**Tunnelling capacitance and Sisyphus conductance of a Si/SiGe dot**

**Problem**

A gate-defined dot in a Si/SiGe well exchanges single electrons with one reservoir. A radio-frequency voltage on its gate probes this exchange. The model dot has one accessible orbital, spin and valley state, which is either empty or filled. All other states and charge numbers are taken to lie many kT away.

Data:
- tunnel rate: 10 MHz, meaning a total relaxation rate γ = 1.0 × 10⁷ s⁻¹, with no factor 2π
- reservoir temperature: T = 0.1 K
- level energy above the reservoir's Fermi energy: E = 0.01 meV
- probe frequency: 2.0 MHz, so ω = 2π × frequency = 1.26 × 10⁷ s⁻¹
- probe amplitude (peak): v₁ = 2.0 µV
- gate lever arm: α = 0.1 (assumed)

Find (a) the capacitance C and conductance G that tunnelling adds at the gate, (b) the mean power dissipated, and (c) a way to obtain γ from C and G without knowing T or α.

**Answer**

With e > 0 the elementary charge and time dependence exp(iωt), tunnelling adds the admittance Y = G + iωC, where

C = K γ²/(γ² + ω²)
G = K γω²/(γ² + ω²)
K = (eα)² / [4kT cosh²(E/2kT)]

(a) C = 13.1 aF and G = 207 pS.
(b) The mean power is Gv₁²/2 = 4.14 × 10⁻²² W.
(c) γ = ω²C/G.

The premises are ħγ ≪ kT, ħω ≪ kT and eαv₁ ≪ kT, together with a tunnel rate that does not depend on energy. Here the three ratios to kT are 7.6 × 10⁻⁴, 9.6 × 10⁻⁴ and 0.023.

**Solution**

*1. Charge on the gate.* Let the dot have capacitance C_g to the gate and C_Σ in total, with every other electrode at zero potential. With N electrons on the dot, its potential is

φ = (C_g V − eN)/C_Σ.

Define α = C_g/C_Σ. A gate voltage change δV shifts the electron level by −eα δV. The gate charge is

Q = C_g(V − φ) = C_g(1 − α)V + eαN.

The first term is the geometric capacitance, which lies in parallel and is not part of C. The second term is the tunnelling part. Its mean is eαP, where P is the probability that the level is filled.

*2. Rate equation.* An empty level fills at rate γf and a filled level empties at rate γ(1 − f), where f(E) = 1/[exp(E/kT) + 1]. Therefore

dP/dt = γf(1 − P) − γ(1 − f)P = γ(f − P).

The sum of the two rates is γ, so γ is the total relaxation rate.

*3. Linear response.* Add v(t) = Re[v₁ exp(iωt)] to the gate's static voltage. The level energy becomes E − eαv(t). To first order, f changes by βeαv(t), with

β = −df/dE = 1/[4kT cosh²(E/2kT)].

Write the change of P as Re[p₁ exp(iωt)]. The rate equation gives iωp₁ = γ(βeαv₁ − p₁), so

p₁ = βeαv₁ γ/(γ + iω).

*4. Admittance.* The current into the gate is the time derivative of eαP. Since K = (eα)²β,

Y = iωeαp₁/v₁ = K iωγ/(γ + iω) = K(γω² + iωγ²)/(γ² + ω²).

The real part is G, and the imaginary part divided by ω is C. This proves the stated formulas.

*5. Dissipation.* The gate does work on the electron at the rate P dE/dt, where E now denotes the moving level. The static part of P contributes no net work over a cycle, because dE/dt has zero mean. For real v₁, the oscillating part of P is

βeαv₁ γ[γ cos ωt + ω sin ωt]/(γ² + ω²),

and dE/dt = eαv₁ω sin ωt. Only the sine part survives the average:

mean power = (eαv₁)²β γω²/[2(γ² + ω²)] = Gv₁²/2.

The lag of P behind f thus makes the gate do net work on the electron. In the periodic state this energy passes to the reservoir as heat, which is the Sisyphus loss.

*6. Numbers.* The thermal energy is kT = 0.00862 meV, so E/2kT = 0.580 and cosh²(E/2kT) = 1.38. Then

K = (0.1 × 1.602 × 10⁻¹⁹ C)² / (4 × 1.38 × 10⁻²⁴ J × 1.38) = 3.38 × 10⁻¹⁷ F = 33.8 aF.

With ω/γ = 1.26,

C = K/[1 + (ω/γ)²] = 13.1 aF,

G = Cω²/γ = 1.31 × 10⁻¹⁷ F × (1.26 × 10⁷ s⁻¹)² / (1.0 × 10⁷ s⁻¹) = 2.07 × 10⁻¹⁰ S.

The unit follows from F s⁻¹ = S. The mean power is

Gv₁²/2 = 2.07 × 10⁻¹⁰ S × (2.0 × 10⁻⁶ V)²/2 = 4.14 × 10⁻²² W.

*7. Rate from the two signals.* Dividing the formulas gives G/C = ω²/γ. The factor K cancels, and with it T, α and E. The values above return γ = ω²C/G = 1.00 × 10⁷ s⁻¹, the rate given in the data.

Probe frequency ω/2π runs along the horizontal axis of the plot, which shows C and G/ω for fixed γ = 1.0 × 10⁷ s⁻¹, T = 0.1 K, E = 0.01 meV and α = 0.1. As the frequency rises, C falls from its plateau at K, while G/ω passes through a maximum. The two curves cross at this maximum, where ω = γ, which corresponds to a probe frequency of 1.59 MHz.

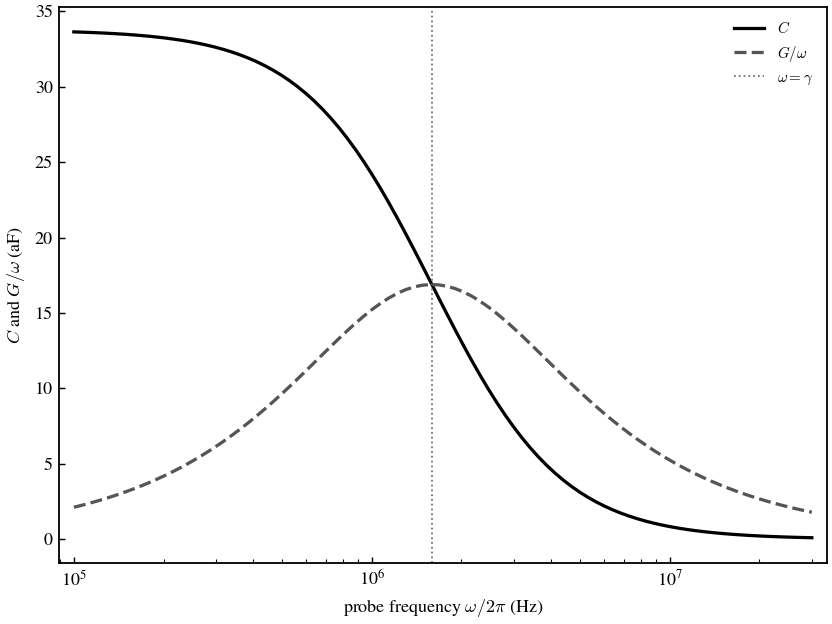

